# The Moyal product, derived twice and applied to a cubic well

An electron in a doped semiconductor channel moves along the coordinate $x$, normal to an interface. Its confinement is modelled by the cubic well

$$V(x)=\tfrac12 kx^2+gx^3,\qquad k>0,\quad g>0 .$$

The potential has a local minimum at $x=0$ and a barrier top at $x=-k/(3g)$. The task is to compute commutators such as $[\hat p^3,V(\hat x)]$ with ordinary functions of $x$ and $p$. The Moyal product does this, and the cubic term shows where a Poisson bracket gives a different answer.

## Conventions and result

Operators carry hats, and $[\hat x,\hat p]=i\hbar$. The function $A(x,p)$ that represents $\hat A$ is its Weyl symbol. Operators act on Schwartz functions: smooth functions that, with all their derivatives, fall faster than any inverse power of $|x|$. Integrals without limits run over the whole real line.

The Poisson bracket is written with arrows that show which factor is differentiated:

$$A\Lambda B=\{A,B\}=\partial_xA\,\partial_pB-\partial_pA\,\partial_xB,\qquad
\Lambda=\overleftarrow{\partial_x}\overrightarrow{\partial_p}-\overleftarrow{\partial_p}\overrightarrow{\partial_x}.$$

In powers of $\Lambda$, all left arrows act on $A$ and all right arrows act on $B$. The symbol of $\hat A\hat B$ is the star product

$$A\star B=A\,e^{i\hbar\Lambda/2}B
=A\!\left(x+\tfrac{i\hbar}{2}\partial_p,\;p-\tfrac{i\hbar}{2}\partial_x\right)B .$$

In the last form, $A$ is expanded in powers of the shifts, and the derivatives in the shifts act on $B$ alone. The symbol of $[\hat A,\hat B]/(i\hbar)$ is the Moyal bracket

$$\{A,B\}_M=\frac{2}{\hbar}\,A\sin\!\left(\frac{\hbar\Lambda}{2}\right)B
=\{A,B\}-\frac{\hbar^2}{24}A\Lambda^3B+\cdots .$$

For polynomial symbols that do not depend on $\hbar$, the series ends and the correction to the Poisson bracket is of order $\hbar^2$. If $A$ is at most quadratic in $x$ and $p$ together, its third derivatives vanish. Every term after the first then drops out, and $\{A,B\}_M=\{A,B\}$.

## First derivation: multiply plane waves

### Step 1. Define the operator of a symbol

For real $a,b$, assign to a plane wave the operator

$$e^{i(ax+bp)}\;\longmapsto\;\hat E(a,b)=e^{i(a\hat x+b\hat p)},$$

and extend this assignment linearly. Polynomials follow by differentiation, because

$$x^mp^n=(-i\partial_a)^m(-i\partial_b)^n e^{i(ax+bp)}\Big|_{a=b=0}.$$

The same derivatives of $\hat E(a,b)$ define the operator of $x^mp^n$. For example, the second-order term of $\hat E$ gives $xp\mapsto\frac12(\hat x\hat p+\hat p\hat x)$.

### Step 2. Multiply two exponentials

When $[\hat C,\hat D]$ is a multiple of the identity, the Baker–Campbell–Hausdorff identity reads $e^{\hat C}e^{\hat D}=e^{\hat C+\hat D}e^{[\hat C,\hat D]/2}$. For the position and momentum operators it is the Weyl relation. Take $\hat C=i(a\hat x+b\hat p)$ and $\hat D=i(c\hat x+d\hat p)$. Then

$$[\hat C,\hat D]=-\big(ad[\hat x,\hat p]+bc[\hat p,\hat x]\big)=-i\hbar(ad-bc),$$

and therefore

$$\hat E(a,b)\hat E(c,d)=e^{-i\hbar(ad-bc)/2}\,\hat E(a+c,b+d).$$

The symbol of the product is the product of the two plane waves times the phase factor.

### Step 3. Recognise the phase as a differential operator

Let $A=e^{i(ax+bp)}$ and $B=e^{i(cx+dp)}$. Each derivative produces a constant factor, so

$$A\Lambda B=\big[(ia)(id)-(ib)(ic)\big]AB=-(ad-bc)AB .$$

Repeating the operation gives $A\Lambda^nB=[-(ad-bc)]^nAB$. The exponential series sums to

$$A\,e^{i\hbar\Lambda/2}B=e^{-i\hbar(ad-bc)/2}AB,$$

which is the symbol found in Step 2. Linearity carries the result to finite sums of plane waves. For polynomials, differentiate both sides with respect to $a,b,c,d$ and set these parameters to zero. Each derivative at zero selects finitely many terms of the series, so it can be taken term by term.

### Step 4. Obtain the shifted arguments

Keep $A=e^{i(ax+bp)}$ and let $B$ be general within the same class. The left arrows become $ia$ and $ib$:

$$A\,e^{i\hbar\Lambda/2}B
=e^{i(ax+bp)}\exp\!\left[ia\,\tfrac{i\hbar}{2}\partial_p-ib\,\tfrac{i\hbar}{2}\partial_x\right]B .$$

This is $A$ with $x$ replaced by $x+\frac{i\hbar}{2}\partial_p$ and $p$ by $p-\frac{i\hbar}{2}\partial_x$, with derivatives acting on $B$. Linearity and differentiation in $a,b$ give the same statement for the other symbols $A$.

### Step 5. Form the commutator

Exchanging the factors exchanges $(a,b)$ with $(c,d)$ and reverses the sign of the phase. The symbol of the commutator of the two exponentials is thus

$$\left[e^{-i\hbar(ad-bc)/2}-e^{i\hbar(ad-bc)/2}\right]AB
=2i\,A\sin\!\left(\frac{\hbar\Lambda}{2}\right)B .$$

Division by $i\hbar$ gives the Moyal bracket. This completes the first derivation.

## Second derivation: multiply position kernels

### Step 1. Define the symbol by an integral

Start from the matrix elements of $\hat A$ in position space and define

$$A(x,p)=\int dy\;e^{-ipy/\hbar}\left\langle x+\tfrac y2\right|\hat A\left|x-\tfrac y2\right\rangle .$$

Fourier inversion returns the kernel:

$$\langle x'|\hat A|x''\rangle=\int\frac{dp_1}{2\pi\hbar}\,e^{ip_1(x'-x'')/\hbar}\,A\!\left(\frac{x'+x''}{2},p_1\right).$$

Let $A$ be a polynomial and, at first, let $B$ be a Schwartz function of $x$ and $p$. The kernel of $\hat A$ then contains delta functions and their derivatives, and the Fourier integrals are read in the sense of distributions.

### Step 2. Insert a complete set of positions

With $\int dz\,|z\rangle\langle z|=1$ between the operators, the symbol of $\hat A\hat B$ is

$$\int\frac{dy\,dz\,dp_1\,dp_2}{(2\pi\hbar)^2}\,e^{i\Phi/\hbar}\,
A\!\left(\frac{x+y/2+z}{2},p_1\right)B\!\left(\frac{x-y/2+z}{2},p_2\right),$$

$$\Phi=-py+p_1\left(x+\tfrac y2-z\right)+p_2\left(z-x+\tfrac y2\right).$$

### Step 3. Measure displacements from the point $(x,p)$

Call the first arguments of $A$ and $B$ $x+u$ and $x+v$. This means

$$y=2(u-v),\qquad z=x+u+v,\qquad dy\,dz=4\,du\,dv .$$

Also set $p_1=p+r$ and $p_2=p+s$. The phase becomes

$$\Phi=-2p(u-v)-2vp_1+2up_2=2(us-vr),$$

so that

$$(A\star B)(x,p)=\frac1{(\pi\hbar)^2}\int du\,dr\,dv\,ds\;
A(x+u,p+r)\,B(x+v,p+s)\,e^{2i(us-vr)/\hbar}.$$

### Step 4. Turn the integral into derivatives

The polynomial $A$ has the finite Taylor expansion

$$A(x+u,p+r)=\sum_{m,n}\frac{u^mr^n}{m!\,n!}\,\partial_x^m\partial_p^nA(x,p).$$

Powers of $u$ and $r$ can be produced by differentiating the phase factors:

$$u^me^{2ius/\hbar}=\left(-\tfrac{i\hbar}{2}\partial_s\right)^me^{2ius/\hbar},\qquad
r^ne^{-2ivr/\hbar}=\left(\tfrac{i\hbar}{2}\partial_v\right)^ne^{-2ivr/\hbar}.$$

The integrals over $u$ and $r$ give $\pi\hbar\,\delta(s)$ and $\pi\hbar\,\delta(v)$. Integration by parts moves the derivatives to $B$ and reverses the sign of each one. The result is

$$A\star B=\sum_{m,n}\frac1{m!\,n!}\left(\tfrac{i\hbar}{2}\right)^m\left(-\tfrac{i\hbar}{2}\right)^n
\left(\partial_x^m\partial_p^nA\right)\left(\partial_p^m\partial_x^nB\right).$$

This is the Taylor series of $A(x+\frac{i\hbar}{2}\partial_p,\,p-\frac{i\hbar}{2}\partial_x)B$. It is also $A\,e^{i\hbar\Lambda/2}B$, since the two parts of $\Lambda$ commute and their exponentials can be expanded separately.

The result extends to any tempered distribution $B$, which includes polynomials. Schwartz functions are dense in that space. Left multiplication by the polynomial differential operator $\hat A$ and the finite sum above are both continuous in $B$, so their equality carries over.

### Step 5. Form the commutator

For $\hat B\hat A$, write the integral of Step 3 with the factors exchanged, and then rename $(u,r)\leftrightarrow(v,s)$. The factors $A(x+u,p+r)B(x+v,p+s)$ return to their former places, while the phase changes sign. Step 4 with the opposite phase gives

$$B\star A=A\,e^{-i\hbar\Lambda/2}B .$$

Subtracting this from $A\star B$ and dividing by $i\hbar$ gives $(2/\hbar)A\sin(\hbar\Lambda/2)B$. This completes the second derivation.

## The Groenewold anomaly

Take $A=x^3$ and $B=p^3$. The first and third powers of $\Lambda$ give

$$A\Lambda B=9x^2p^2,\qquad A\Lambda^3B=6\cdot6=36,$$

and higher powers vanish. Hence

$$\{x^3,p^3\}_M=9x^2p^2-\tfrac32\hbar^2 .$$

The function $x^2p^2$ can also be reached from another pair. For $x^2p$ and $xp^2$, the Poisson bracket is $4x^2p^2-x^2p^2=3x^2p^2$. In $\Lambda^3$, the one surviving term is $-3(\partial_x^2\partial_pA)(\partial_p^2\partial_xB)=-3\cdot2\cdot2=-12$, so

$$\{x^2p,xp^2\}_M=3x^2p^2+\tfrac12\hbar^2 .$$

Classically, $\frac19\{x^3,p^3\}$ and $\frac13\{x^2p,xp^2\}$ are the same function. The corresponding operator brackets have different symbols:

$$\tfrac19\{x^3,p^3\}_M=x^2p^2-\tfrac16\hbar^2,\qquad
\tfrac13\{x^2p,xp^2\}_M=x^2p^2+\tfrac16\hbar^2 .$$

They differ by $\hbar^2/3$. The Weyl assignment therefore cannot turn every Poisson bracket of polynomials into a commutator divided by $i\hbar$. This mismatch is the Groenewold anomaly.

## The anomaly in the cubic well

### The rate as a function on phase space

Let $\hat H=\hat p^2/(2m)+V(\hat x)$ with constant effective mass $m$. Define the rate of $\hat p^3$ by the expectation value of $[\hat p^3,\hat H]/(i\hbar)$. The kinetic term commutes with $\hat p^3$. For the potential, $p^3\Lambda V=-3p^2V'$ and $p^3\Lambda^3V=-6V'''$, so

$$\{p^3,H\}_M=-3p^2V'+\frac{\hbar^2}{4}V'''
=-3kxp^2-9gx^2p^2+\tfrac32g\hbar^2 .$$

The last term is the anomaly of $x^3$ and $p^3$, multiplied by $-g$ because the order of the pair is reversed.

The Moyal curve lies above the Poisson curve by the same amount everywhere, and it is positive around $xp=0$, where the Poisson curve only touches zero. Plotted against $xp/\hbar$ is the contribution of the cubic term $gx^3$ to each bracket of $p^3$ with $H$, in units of $g\hbar^2$. The term $-3kxp^2$, which is the same in both brackets, is left out.

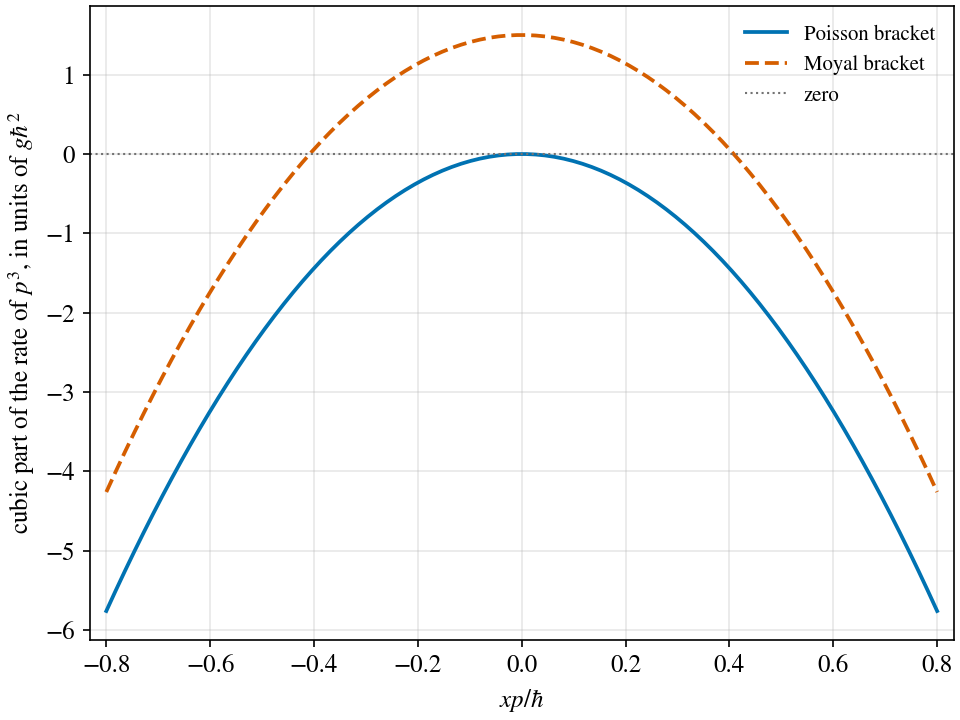

### The average in a Gaussian state

Choose the normalised state $\psi_0(x)=(\pi\ell^2)^{-1/4}e^{-x^2/(2\ell^2)}$ with any width $\ell>0$. The symbol of $|\psi_0\rangle\langle\psi_0|$, divided by $2\pi\hbar$, is the Wigner function

$$W(x,p)=\frac1{\pi\hbar}\exp\!\left(-\frac{x^2}{\ell^2}-\frac{\ell^2p^2}{\hbar^2}\right).$$

Inserting the kernel of $\hat A$ from the second derivation into the trace gives $\langle\hat A\rangle=\int dx\,dp\,W A$. The needed averages are $\langle xp^2\rangle_W=0$ and

$$\langle x^2p^2\rangle_W=\frac{\ell^2}{2}\cdot\frac{\hbar^2}{2\ell^2}=\frac{\hbar^2}{4}.$$

The width cancels, and the rate is

$$-\tfrac94g\hbar^2+\tfrac32g\hbar^2=-\tfrac34g\hbar^2 .$$

The Poisson bracket alone would give three times this rate.

### A check with the wave function

The same rate follows without symbols. Three derivatives give $\psi_0'''=(3x/\ell^4-x^3/\ell^6)\psi_0$. This function is odd, so the quadratic part of $V$ does not contribute. With $\hat p^3=i\hbar^3\partial_x^3$, $\langle x^4\rangle=3\ell^4/4$ and $\langle x^6\rangle=15\ell^6/8$,

$$\langle\hat p^3V\rangle=-i\hbar^3g\left(\tfrac94-\tfrac{15}8\right)=-\tfrac38i\hbar^3g .$$

The reverse order gives the complex conjugate. The commutator thus has the expectation value $-\frac34i\hbar^3g$, and division by $i\hbar$ returns $-\frac34g\hbar^2$.

### Numbers for the model

Take an assumed cubic coefficient $g=$ 0.02 meV/nm³. Measure $p^3$ in units of $(\hbar/\mathrm{nm})^3$. The contributions to its rate are:

| Contribution | Formula | Rate in $(\hbar/\mathrm{nm})^3$ per ps |
|---|---:|---:|
| Poisson bracket | $-\frac94g\hbar^2$ | −0.0684 |
| Anomaly | $+\frac32g\hbar^2$ | 0.0456 |
| Total | $-\frac34g\hbar^2$ | −0.0228 |

These rates belong to the model well and the chosen Gaussian state.

### The same term in a transport equation

The density operator obeys $\partial_t\hat\rho=[\hat H,\hat\rho]/(i\hbar)$. Its Wigner function therefore obeys

$$\partial_tW=-\frac pm\partial_xW+V'\partial_pW-\frac{g\hbar^2}{4}\partial_p^3W ,$$

where $V'''=6g$ was used. Multiply the last term by $p^3$ and integrate by parts three times. For a normalised $W$ that vanishes rapidly at large $|p|$, the result is $+\frac32g\hbar^2$, the anomaly in the table. Leaving out the third momentum derivative leaves out this contribution.

## What each route assumes

**The plane-wave route** assumes that $[\hat x,\hat p]$ is a multiple of the identity and that the exponentials obey the Weyl relation. As written, it covers factors that are polynomials or finite sums of plane waves. It needs no position kernel and no complete set of position states.

**The kernel route** assumes a coordinate that runs over the whole real line, a complete set of position states and Fourier inversion. As written, it covers a polynomial $A$ and any tempered distribution $B$. It needs no product formula for operator exponentials.

**Both routes use the same symbol.** To see this, note that $\hat E(a,b)$ acts as

$$\hat E(a,b)\psi(x)=e^{iax+i\hbar ab/2}\,\psi(x+\hbar b).$$

In the kernel definition this fixes $y=-\hbar b$, and the symbol becomes

$$e^{ibp}\,e^{ia(x-\hbar b/2)+i\hbar ab/2}=e^{i(ax+bp)} .$$

This is the plane wave from which the first route starts. The pair $x^3$, $p^3$ lies within the premises of both derivations, so each yields the term $-\frac32\hbar^2$.